\section*{Solution key: flat-band voltage of terraced SiO$_2$ under HfO$_2$}

\subsection*{Question and data}

A model capacitor consists of silicon, an SiO$_2$ layer of thickness $t_{\rm ox}$, an HfO$_2$ layer of thickness $t$ and a metal gate. Charged point defects give a sheet charge $Q_1$ at the Si/SiO$_2$ interface, a sheet charge $Q_2$ at the SiO$_2$/HfO$_2$ interface and a uniform charge density $\rho$ in the HfO$_2$. The SiO$_2$/HfO$_2$ interface may also carry a neutral double layer, which produces a step $\Delta$ in the electrostatic potential. The bulk of the SiO$_2$ is free of charge.

Charges carry their sign, and $q$ is the positive elementary charge. The step $\Delta$ is the potential on the HfO$_2$ side minus that on the SiO$_2$ side. The quantity $\phi_{\rm ms}$ is the work function of the metal minus that of the silicon, divided by $q$. The permittivities are $\varepsilon_{\rm ox}=\kappa_{\rm ox}\varepsilon_0$ and $\varepsilon_{\rm hk}=\kappa_{\rm hk}\varepsilon_0$, and the equivalent oxide thickness is
\begin{equation}
\mathrm{EOT}=t_{\rm ox}+\frac{\varepsilon_{\rm ox}}{\varepsilon_{\rm hk}}\,t .
\label{eot}
\end{equation}

The assumed parameters are $\kappa_{\rm ox}=3.9$, $\kappa_{\rm hk}=20$ and $\phi_{\rm ms}=0.10$ V. All samples share the same $\phi_{\rm ms}$, $Q_1$, $Q_2$, $\rho$ and $\Delta$. The made-up readings of the flat-band voltage are as follows.

\begin{center}
\begin{tabular}{cccc}
Sample & $t_{\rm ox}$ (nm) & $t$ (nm) & $V_{\rm fb}$ (V) \\
\hline
A & 2 & 3 & 0.350 \\
B & 4 & 3 & 0.310 \\
C & 6 & 3 & 0.270 \\
D & 4 & 6 & 0.262 \\
E & 4 & 9 & 0.206 \\
\end{tabular}
\end{center}

Samples A, B and C are the terraces under 3 nm of HfO$_2$. Samples D and E repeat the middle terrace under two and three times that thickness. Required are $\Delta$ and the equivalent sheet charge of the HfO$_2$ in the terraced samples,
\begin{equation}
Q_{\rm eq}=Q_2+\frac{\rho t}{2}\qquad\text{at } t=3\ \mathrm{nm}.
\label{qeq}
\end{equation}

\subsection*{Wrong attempt (the answer reached here is false)}

The attempt counts the interface step as part of the fixed charge and writes
\begin{equation}
V_{\rm fb}=\phi_{\rm ms}-\frac{Q_1\,\mathrm{EOT}}{\varepsilon_{\rm ox}}-\frac{Q_2 t}{\varepsilon_{\rm hk}}-\frac{\rho t^2}{2\varepsilon_{\rm hk}}
\qquad\text{(wrong for this stack)} .
\label{wrong}
\end{equation}
On the terraces $t$ is constant, so $V_{\rm fb}$ is linear in EOT with slope $-Q_1/\varepsilon_{\rm ox}$. The three readings lie on one line, which falls by
\begin{equation}
s=\frac{V_A-V_C}{t_{{\rm ox},C}-t_{{\rm ox},A}}=20\ \mathrm{mV/nm}.
\label{slope}
\end{equation}
Hence $Q_1=\varepsilon_{\rm ox}s$, or $Q_1/q=0.00431\ \mathrm{nm^{-2}}$. This part is sound.

Extrapolation to $\mathrm{EOT}=0$ gives an intercept of 0.402 V. Its offset from $\phi_{\rm ms}$ is
\begin{equation}
O(t)=V_{\rm fb}-\phi_{\rm ms}+s\,\mathrm{EOT},
\qquad O(3\ \mathrm{nm})=0.302\ \mathrm{V}.
\label{offset}
\end{equation}
The attempt assigns the whole offset to charge:
\begin{equation}
Q_{\rm eq}^{\rm wrong}=-\frac{\varepsilon_{\rm hk}\,O(t)}{t},
\qquad
\frac{Q_{\rm eq}^{\rm wrong}}{q}=-0.111\ \mathrm{nm^{-2}}
\qquad\text{(wrong)} .
\label{wrongq}
\end{equation}
It concludes that the HfO$_2$ and its lower interface hold net negative charge.

\subsection*{The symptom}

The terraces cannot expose the mistake. Put back into Eq.~(\ref{wrong}), the charges of the attempt reproduce all three terrace readings, because one constant offset was fitted by one constant. The samples with thicker HfO$_2$ supply the test. Applying Eqs.~(\ref{offset}) and (\ref{wrongq}) to B, D and E gives the following values.

\begin{center}
\begin{tabular}{ccc}
$t$ (nm) & $O(t)$ (V) & $Q_{\rm eq}^{\rm wrong}/q$ (nm$^{-2}$) \\
\hline
3 & 0.302 & $-0.111$ \\
6 & 0.265 & $-0.0489$ \\
9 & 0.221 & $-0.0272$ \\
\end{tabular}
\end{center}

By Eq.~(\ref{qeq}) a true equivalent charge is linear in $t$. With equally spaced thicknesses, the middle entry of the last column would then be the mean of the outer two. That mean is $-0.0692\ \mathrm{nm^{-2}}$, whereas the middle entry is $-0.0489\ \mathrm{nm^{-2}}$. The same contradiction can be put in volts. If Eq.~(\ref{wrong}) held, the offset would be $-Q_2t/\varepsilon_{\rm hk}-\rho t^2/(2\varepsilon_{\rm hk})$, and for every $Q_2$ and $\rho$
\begin{equation}
3\,O(t)-3\,O(2t)+O(3t)=0
\qquad\text{(required by the attempt)} .
\label{symptom}
\end{equation}
The readings give 0.330 V in place of zero. No choice of sheet charge and uniform density removes this remainder.

\subsection*{The faulty line}

The fault is in Eq.~(\ref{wrong}), where the term $\Delta$ is missing. Equation~(\ref{wrongq}) then multiplies a voltage that does not depend on $t$ by $\varepsilon_{\rm hk}/t$ and calls the product a charge. For a sheet charge at the SiO$_2$/HfO$_2$ interface, the lever arm is the distance $t$ to the gate. For a neutral double layer, it is the separation of the layer's own two sheets.

\subsection*{Mended derivation}

\paragraph{Step 1: displacement (2 marks).} Let the normal point from silicon to gate, and let $y$ be the distance from the SiO$_2$/HfO$_2$ interface into the HfO$_2$. At flat band the field in the silicon is zero. Gauss's law then gives
\begin{equation}
D_{\rm ox}=Q_1,\qquad D_{\rm hk}(y)=Q_1+Q_2+\rho y .
\label{gauss}
\end{equation}

\paragraph{Step 2: double layer (2 marks).} Let the double layer have charge $-P$ per area on the SiO$_2$ side and $+P$ on the HfO$_2$ side, with separation $\delta$ and permittivity $\varepsilon_{\rm d}$ between them. Its total charge is zero, so Eq.~(\ref{gauss}) is unchanged outside it. Between the sheets it adds $-P$ to the displacement. In the limit $\delta\to0$ at fixed $P\delta$, the contribution of all other charges to the potential across the gap vanishes, and there remains
\begin{equation}
\Delta=\frac{P\delta}{\varepsilon_{\rm d}} .
\label{dipole}
\end{equation}
Neither $t_{\rm ox}$ nor $t$ enters.

\paragraph{Step 3: flat-band voltage (2 marks).} The gate voltage at flat band is $\phi_{\rm ms}$ plus the potential at the gate end of the dielectric minus that at the silicon end. Since the potential falls along the field,
\begin{equation}
V_{\rm fb}=\phi_{\rm ms}+\Delta-\frac{Q_1t_{\rm ox}}{\varepsilon_{\rm ox}}-\int_0^{t}\frac{Q_1+Q_2+\rho y}{\varepsilon_{\rm hk}}\,dy .
\end{equation}
Carrying out the integral and collecting the two $Q_1$ terms with Eq.~(\ref{eot}) gives
\begin{equation}
V_{\rm fb}=\phi_{\rm ms}+\Delta-\frac{Q_1\,\mathrm{EOT}}{\varepsilon_{\rm ox}}-\frac{Q_2t}{\varepsilon_{\rm hk}}-\frac{\rho t^2}{2\varepsilon_{\rm hk}} .
\label{right}
\end{equation}
For $\Delta=0$ this is the thickness law for fixed charge alone. The slope on the terraces is still $-Q_1/\varepsilon_{\rm ox}$, so the value of $Q_1$ found above stands.

\paragraph{Step 4: separating step and charge (3 marks).} With $s=Q_1/\varepsilon_{\rm ox}$, the offset of Eq.~(\ref{offset}) becomes
\begin{equation}
O(t)=\Delta-\frac{Q_2t}{\varepsilon_{\rm hk}}-\frac{\rho t^2}{2\varepsilon_{\rm hk}} .
\label{off2}
\end{equation}
At one thickness it yields one number for three unknowns. At $t$, $2t$ and $3t$ it yields three linear equations. In the combination below, the linear terms have weights $3-6+3=0$ and the quadratic terms $3-12+9=0$, so that
\begin{equation}
\Delta=3\,O(t)-3\,O(2t)+O(3t)=0.330\ \mathrm{V}.
\label{delta}
\end{equation}
The remainder that contradicted the attempt is the step itself. Its positive sign puts the positive side of the double layer towards the HfO$_2$.

Step 4 is illustrated by plotting the offset $O(t)$ against the HfO$_2$ thickness, with $\kappa_{\rm ox}=3.9$, $\kappa_{\rm hk}=20$ and $\phi_{\rm ms}=0.10$ V held fixed. The curve of Eq.~(\ref{off2}) passes through the values from B, D and E and meets the axis $t=0$ at $\Delta=0.330$ V. With charge alone the curve must start at zero; drawn through B and D, it misses E by 0.330 V, which is again $\Delta$.

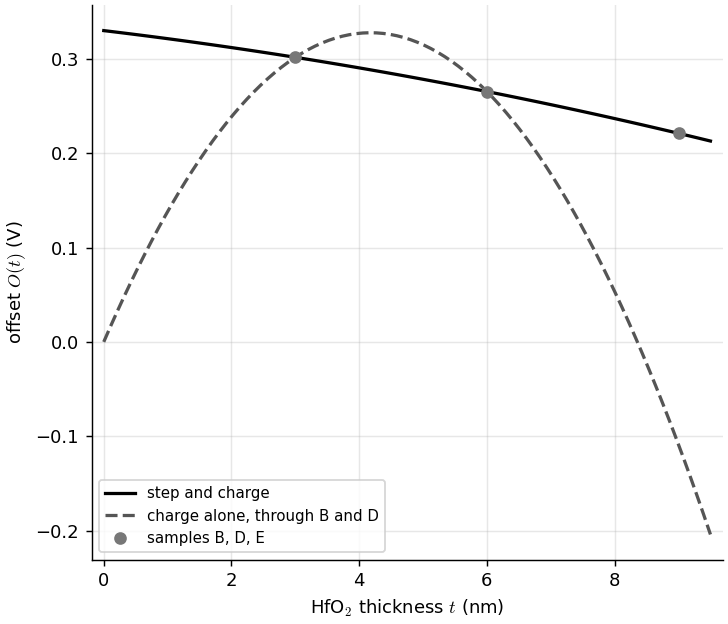

Equations (\ref{qeq}) and (\ref{off2}) now give the charge:
\begin{equation}
Q_{\rm eq}=\frac{\varepsilon_{\rm hk}}{t}\left[\Delta-O(t)\right],
\qquad
\frac{Q_{\rm eq}}{q}=0.0104\ \mathrm{nm^{-2}} .
\label{rightq}
\end{equation}
Its two parts follow from the same three equations:
\begin{equation}
\frac{Q_2t}{\varepsilon_{\rm hk}}=\frac{5\,O(t)-8\,O(2t)+3\,O(3t)}{2},
\qquad
\frac{\rho t^2}{2\varepsilon_{\rm hk}}=-\frac{O(t)-2\,O(2t)+O(3t)}{2} .
\end{equation}
At $t=3$ nm they are 24.3 mV and 4 mV. Both charges are positive, and together they lower $V_{\rm fb}$ by 28.3 mV.

\paragraph{Step 5: dependence on inputs and reading errors (1 mark).} Insertion of the readings gives, because $t_{{\rm ox},B}=t_{{\rm ox},C}-t_{{\rm ox},A}$ here,
\begin{equation}
\Delta=V_A+3V_B-V_C-3V_D+V_E-\phi_{\rm ms},
\end{equation}
\begin{equation}
\frac{Q_{\rm eq}t}{\varepsilon_{\rm hk}}=2V_B-3V_D+V_E-s\,\frac{\varepsilon_{\rm ox}}{\varepsilon_{\rm hk}}\,t .
\end{equation}
The step is therefore independent of the assumed permittivities, and the charge is independent of the assumed $\phi_{\rm ms}$. For independent reading errors with an assumed standard deviation of 1 mV, the standard deviation of $\Delta$ is $\sqrt{1+9+1+9+1}$ times as large, or 4.58 mV. That of $Q_{\rm eq}t/\varepsilon_{\rm hk}$ is 3.75 mV. The value of $Q_{\rm eq}$ lies more than five of its standard deviations above zero, so reading errors of this size do not account for the change of sign against the attempt.

\subsection*{Size of the error under 3 nm of HfO$_2$}

Subtracting Eq.~(\ref{rightq}) from Eq.~(\ref{wrongq}) leaves
\begin{equation}
Q_{\rm eq}^{\rm wrong}-Q_{\rm eq}=-\frac{\varepsilon_{\rm hk}\Delta}{t},
\qquad
-\frac{\varepsilon_{\rm hk}\Delta}{qt}=-0.122\ \mathrm{nm^{-2}} .
\end{equation}
The attempt reports $-0.111\ \mathrm{nm^{-2}}$ where the model has $0.0104\ \mathrm{nm^{-2}}$. The sign is reversed and the magnitude is too large by a factor of 10.7. At fixed $\Delta$ the error grows as $1/t$, so the same double layer imitates more charge under a thinner HfO$_2$ layer.

\textbf{Answer:} $\Delta=0.330$ V and $Q_{\rm eq}/q=0.0104\ \mathrm{nm^{-2}}$.